Comment 1, at the line "a domain wall moves with v = ΓK"

The line hides two conventions: which way v points, and which sign K carries. Both follow once the wall is derived from the order parameter.

Setup. A B2 crystal AB has two simple cubic sublattices. Let η = +1 where the A atoms fill the first sublattice and η = −1 where they fill the second. A translation carries one state into the other, so both have the same free energy. The walls between them are antiphase boundaries. Let η relax by

  ∂ₜη = Γ∇²η − w(η),  w(η) = −(2Γ/δ²) η(1 − η²),  (1)

where Γ > 0 is a constant with the unit of a diffusivity and δ is a length. Space has d dimensions, with d ≥ 2.

Problem 1. Find the resting flat wall of (1). Then bend the wall gently and find its velocity.

Solution. Let u be the distance from the wall, counted positive on the side η > 0. For η = g(u) at rest, (1) requires Γg″ = w(g). The profile g = tanh(u/δ) does this, since its second derivative is −(2/δ²) g(1 − g²).

Now let the wall be curved, with radii of curvature large compared with δ, and keep η = g(u) near it. The unit normal n = ∇u points towards η > 0. Let v be the velocity of the wall along n. Then

  ∂ₜη = −v g′,  ∇²η = g″ + g′ ∇·n.

Put both into (1). The terms Γg″ and w(g) cancel, and g′ drops out:

  v = −Γ ∇·n = ΓK,  with K = −∇·n.  (2)

So K is the sum of the principal curvatures, not their mean. The width δ has dropped out of the law.

Sign check. For a sphere of η = +1 with radius R, n points inwards and ∇·n = −(d − 1)/R. Then K = (d − 1)/R and v > 0, which is inward motion. For a sphere of η = −1, n points outwards, K = −(d − 1)/R and v < 0, which is again inward. Either sphere shrinks, with

  dR/dt = −Γ(d − 1)/R,  R² = R₀² − 2(d − 1)Γt.  (3)

Comment 2, at the line "write η = sign(m)"

What is gained by a second field? η jumps at a wall, while m can pass smoothly through zero there. The price is that m has to be given a law of motion away from the walls too.

Problem 2. Let the walls be the surfaces m = 0, with m > 0 where η = +1. Turn (2) into an equation for m.

Solution. The normal is n = ∇m/|∇m|. A point that rides on the wall keeps m = 0, so

  0 = ∂ₜm + v n·∇m = ∂ₜm + v|∇m|.

With (2) this becomes ∂ₜm = Γ|∇m| ∇·n. Differentiate the quotient in n:

  ∇·n = ∇²m/|∇m| − Σ ∂ₐm ∂ᵦm ∂ₐ∂ᵦm/|∇m|³.

The sum runs over both indexes a and b, written as subscripts α-fashion here: ∂ₐ and ∂ᵦ are derivatives along two Cartesian axes. Hence

  ∂ₜm = Γ(∇²m − Σ nₐnᵦ ∂ₐ∂ᵦm).  (4)

The derivation fixes (4) at m = 0. Elsewhere it is a choice: every other level surface of m is made to move by the same curvature law. The choice does not disturb the walls. Since n has unit length, its change along n is perpendicular to n and adds nothing to ∇·n. The velocity of the surface m = 0 therefore depends on the shape of that surface and not on how m varies away from it.

Equation (4) is still nonlinear, because n depends on m.

Comment 3, at the line "average the normals isotropically"

This is the step at which an approximation enters. It deserves a test on shapes whose motion is known.

Problem 3. Replace nₐnᵦ in (4) by its mean over unit vectors of all directions. Find the resulting equation, and compare it with (4) for a sphere and for a cylinder.

Solution. An isotropic mean has no preferred axis, so ⟨nₐnᵦ⟩ = c δₐᵦ, where δₐᵦ is 1 for equal indexes and 0 otherwise. Setting a = b and summing gives 1 = cd, since n has unit length. Thus c = 1/d and

  ∂ₜm = D∇²m,  D = Γ(d − 1)/d.  (5)

For d = 3 this is D = 2Γ/3, for d = 2 it is D = Γ/2. What has been dropped is the departure of nₐnᵦ from its mean, together with any correlation between that departure and the second derivatives of m.

Sphere. Take m = R₀² − r² − 2(d − 1)Γt, where r is the distance from the centre. Its second derivatives form the matrix −2δₐᵦ, so Σ nₐnᵦ ∂ₐ∂ᵦm = −2 for every direction n. The right side of (4) is Γ(−2d + 2). The right side of (5) is Γ(d − 1)/d · (−2d), the same number. Both equal ∂ₜm, so with this m the averaged equation keeps the shrinkage law (3).

Cylinder in d = 3. Start from m = R₀² − x² − y². Equation (4) gives ∂ₜm = Γ(−4 + 2) = −2Γ, hence R² = R₀² − 2Γt. Equation (5) gives ∂ₜm = (2Γ/3)(−4) = −8Γ/3, hence R² = R₀² − 8Γt/3. For this starting field the averaged equation removes the cylinder faster by the factor 4/3. The second derivatives of m now differ between directions, and the average ignores which of them the normal selects.

Comment 4, at the line "m stays Gaussian"

Two questions arise here. Why does a field with sharp domains count as Gaussian, and why does the later formula contain 8Dt, when the diffusion kernel contains 4Dt?

Problem 4. At t = 0 let m be a Gaussian random field with zero mean and no spatial correlation,

  ⟨m(x,0) m(x′,0)⟩ = Δ δ(x − x′),  (6)

where the angle brackets average over the initial states, Δ is a constant and δ(x) is the delta function. Find the correlation coefficient γ of m(x,t₁) and m(x + r,t₂).

Solution. The Gaussian field is m, not η. Equation (5) is solved by

  m(x,t) = ∫ G(x − y,t) m(y,0) dy,  G(x,t) = (4πDt)^(−d/2) exp(−x²/(4Dt)).

Each value of m is a linear combination of Gaussian variables with zero mean. Any finite set of such values is then jointly Gaussian with zero mean, at equal or at different times. Under the nonlinear equation (4) this argument would not be available.

By (6) the covariance is

  ⟨m(x,t₁) m(x + r,t₂)⟩ = Δ ∫ G(x − y,t₁) G(x + r − y,t₂) dy = Δ G(r,t₁ + t₂).

The last step is the convolution of two Gaussians: their variances along each axis, 2Dt₁ and 2Dt₂, add up. At equal points and times the variance is ΔG(0,2t) = Δ(8πDt)^(−d/2). Divide the covariance by the square root of the two variances:

  γ = [4t₁t₂/(t₁ + t₂)²]^(d/4) exp(−r²/(4D(t₁ + t₂))).  (7)

For t₁ = t₂ = t the prefactor is 1 and the exponent is −r²/(8Dt). The doubling answers the second question: each of the two values has been smoothed for the time t, and the smoothing times add.

The strength Δ has cancelled. The variance of m falls with time, but a positive factor common to the whole field does not change its sign, and the sign is what η records.

A finite initial correlation can be included when it has the form exp(−r²/(8Dt₀)). This is the correlation that white noise acquires in a time t₀, so t₁ and t₂ in (7) become t₁ + t₀ and t₂ + t₀.

Comment 5, at the line "hence ⟨ηη⟩ = (2/π) arcsin γ"

The word "hence" stands for a two-dimensional integral. A drawing in words replaces it.

Problem 5. Two jointly Gaussian variables have zero mean and correlation coefficient γ. Find the mean product of their signs.

Solution. Signs do not change under positive scaling, so give both variables unit variance. Write them as

  X = U,  Y = γU + √(1 − γ²) V,

with U and V independent Gaussian variables of zero mean and unit variance. This gives Y unit variance and ⟨XY⟩ = γ, as required.

Regard (U,V) as a point in a plane. Its probability density depends on U² + V² alone, so its polar angle is uniformly distributed. X is the projection of the point on the unit vector (1, 0), and Y is its projection on the unit vector (γ, √(1 − γ²)). The angle θ between these vectors satisfies cos θ = γ with 0 ≤ θ ≤ π.

X changes sign across the line perpendicular to the first vector, Y across the line perpendicular to the second. These two lines also enclose the angle θ. The signs of X and Y differ in two opposite wedges, each of opening θ. The probability of different signs is therefore 2θ/(2π) = θ/π, and

  ⟨sign X sign Y⟩ = 1 − 2θ/π = (2/π)(π/2 − arccos γ) = (2/π) arcsin γ.  (8)

For γ = 3/5, (8) gives 0.410. The signs are then less correlated than the variables themselves.

Comment 6, at the line "C(r,t) = (2/π) arcsin exp(−r²/(8Dt))"

Equations (7) and (8) at equal times give this line, the Ohta–Jasnow–Kawasaki correlation function:

  C(r,t) = ⟨η(x,t) η(x + r,t)⟩ = (2/π) arcsin exp(−r²/(8Dt)).  (9)

It contains r and t in the combination r/√(Dt), so patterns at different times have the same correlation once lengths are measured in √(Dt). But which length is "the domain size"? Two definitions give two factors.

Problem 6. Find (a) the distance r½ at which C = 1/2, (b) the mean distance ℓ between walls along a straight line, and (c) for d = 3 the wall area S per volume.

Solution. (a) C = 1/2 requires exp(−r²/(8Dt)) = sin(π/4) = 1/√2. Taking logarithms, r² = 4Dt ln 2, so

  r½ = 2√(Dt ln 2).  (10)

(b) Look at small r. With cos θ = exp(−r²/(8Dt)), expand both sides: 1 − θ²/2 ≈ 1 − r²/(8Dt), so θ ≈ r/(2√(Dt)). By (8),

  C ≈ 1 − r/(π√(Dt)).  (11)

The smooth field m has produced a correlation that falls linearly, because η jumps at walls. Let N be the mean number of walls per length of a straight line. On a short piece r, a wall lies between the ends with probability Nr to first order. It changes the product of the two signs from +1 to −1, so C ≈ 1 − 2Nr. Comparison with (11) gives

  N = 1/(2π√(Dt)),  ℓ = 1/N = 2π√(Dt).  (12)

Rice's formula for the zeros of a smooth stationary Gaussian function, N = √(−γ″(0))/π, gives the same N, since (7) has γ″(0) = −1/(4Dt) at equal times.

The correlation C of the signs η drops linearly from r = 0, whereas the correlation coefficient γ of the smooth field m starts out flat. Both are plotted at equal times against r/√(Dt), so the curves hold for every D and t. C stays below γ at every r > 0 shown, and the marked distance r½ is where C has fallen to 1/2.

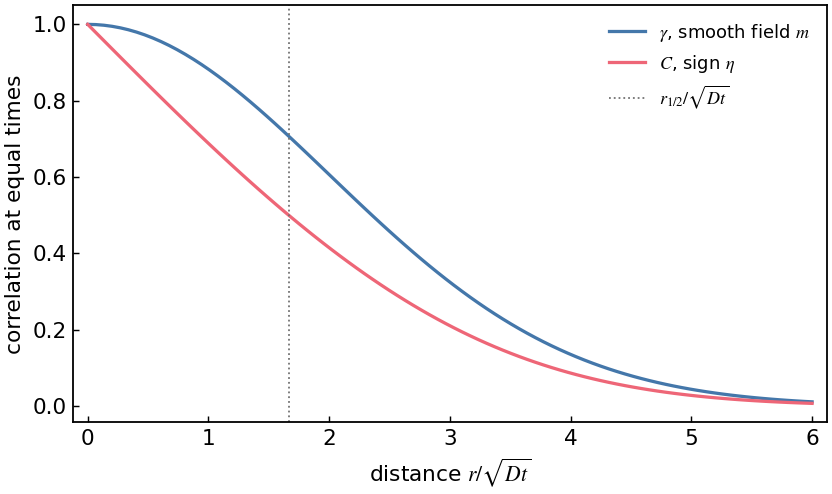

(c) A line crosses a tilted wall element in proportion to |cos φ|, where φ is the angle between line and normal. For isotropic normals in three dimensions the mean of |cos φ| is 1/2. Thus N = S/2 and

  S = 1/(π√(Dt)).  (13)

The ratio ℓ/r½ = π/√(ln 2) is 3.77. A domain size quoted without its definition is uncertain by this factor.

Comment 7, at the line "the autocorrelation decays as (L₁/L₂)^(d/2)"

The exponent d/4 stands in (7), and d/2 stands in the line. Both are right, for different variables.

Problem 7. Find the correlation of η with itself at one point and two times, and its form for t₂ much larger than t₁.

Solution. Set r = 0 in (7) and use (8):

  A(t₁,t₂) = (2/π) arcsin{[4t₁t₂/(t₁ + t₂)²]^(d/4)}.  (14)

D has cancelled: the memory depends on the ratio t₂/t₁ and on d. For t₂ ≫ t₁ the square bracket tends to 4t₁/t₂, and arcsin γ tends to γ. Let L₁ and L₂ be the domain sizes at the two times, by either definition of Comment 6. Since L grows as √t, t₁/t₂ = (L₁/L₂)², and

  A → (2/π)(4t₁/t₂)^(d/4) = (2/π) 2^(d/2) (L₁/L₂)^(d/2).  (15)

The power is d/4 in the times and d/2 in the lengths.

A also tells how much of the crystal has changed its state. If p is the fraction of the volume whose sign at t₂ differs from that at t₁, then A = (1 − p) − p, so

  p = (1 − A)/2.  (16)

A place that has switched twice counts as unchanged.

Comment 8, at the line "apply this to B2 antiphase domains in Fe–Al"

Take a model wiring layer of B2-ordered Fe–Al, annealed at constant temperature. The wall mobility is an assumed parameter, Γ = 2 nm²/s. Also assumed are the wall length δ = 1 nm and the layer thickness of 2000 nm. The layer is treated as unbounded with d = 3, and the initial state as in (6). The results below belong to this model.

Problem 8. (a) Find r½, ℓ and S after 100 s and after 900 s. (b) How many walls does a straight path of 1000 nm meet on average at each time? (c) What fraction of the volume has a different state at the two times? (d) When does ℓ reach 300 nm? (e) Suppose instead that Γ is unknown and a made-up reading gives r½ = 25 nm after 100 s. Which Γ follows?

Solution. (a) By (5), D = 2Γ/3 = 1.33 nm²/s. Equations (10), (12) and (13) give:

  after 100 s: r½ = 19.2 nm, ℓ = 72.6 nm, S = 0.0276 nm⁻¹
  after 900 s: r½ = 57.7 nm, ℓ = 218 nm, S = 0.00919 nm⁻¹

The time has grown by the factor 9, so both lengths have grown by 3 and the wall area has fallen to a third. Two premises can be compared with these values. The wall length δ is less than a fiftieth of the earlier ℓ, and the later ℓ is less than a fifth of the layer thickness.

(b) The mean number is the path length divided by ℓ: 13.8 walls at the earlier time and 4.59 at the later one.

(c) With t₂/t₁ = 9 the square bracket in (14) is 36/100, and its power 3/4 is γ = 0.465. Then A = 0.308, and (16) gives p = 0.346. The late form (15) would give A = 0.347, which is larger than the value from (14), so at this time ratio the full expression is the one to use. Neither value depends on the assumed Γ.

(d) Solve (12) for the time: t = ℓ²/(4π²D) = 1710 s.

(e) Put D = 2Γ/3 into (10) and solve:

  Γ = 3 r½²/(8t ln 2) = 3.38 nm²/s.

Had the reading been mistaken for the wall spacing ℓ, (12) would have given Γ = 3ℓ²/(8π²t) = 0.237 nm²/s. The two results differ by the factor π²/ln 2, the square of the ratio found in Comment 6.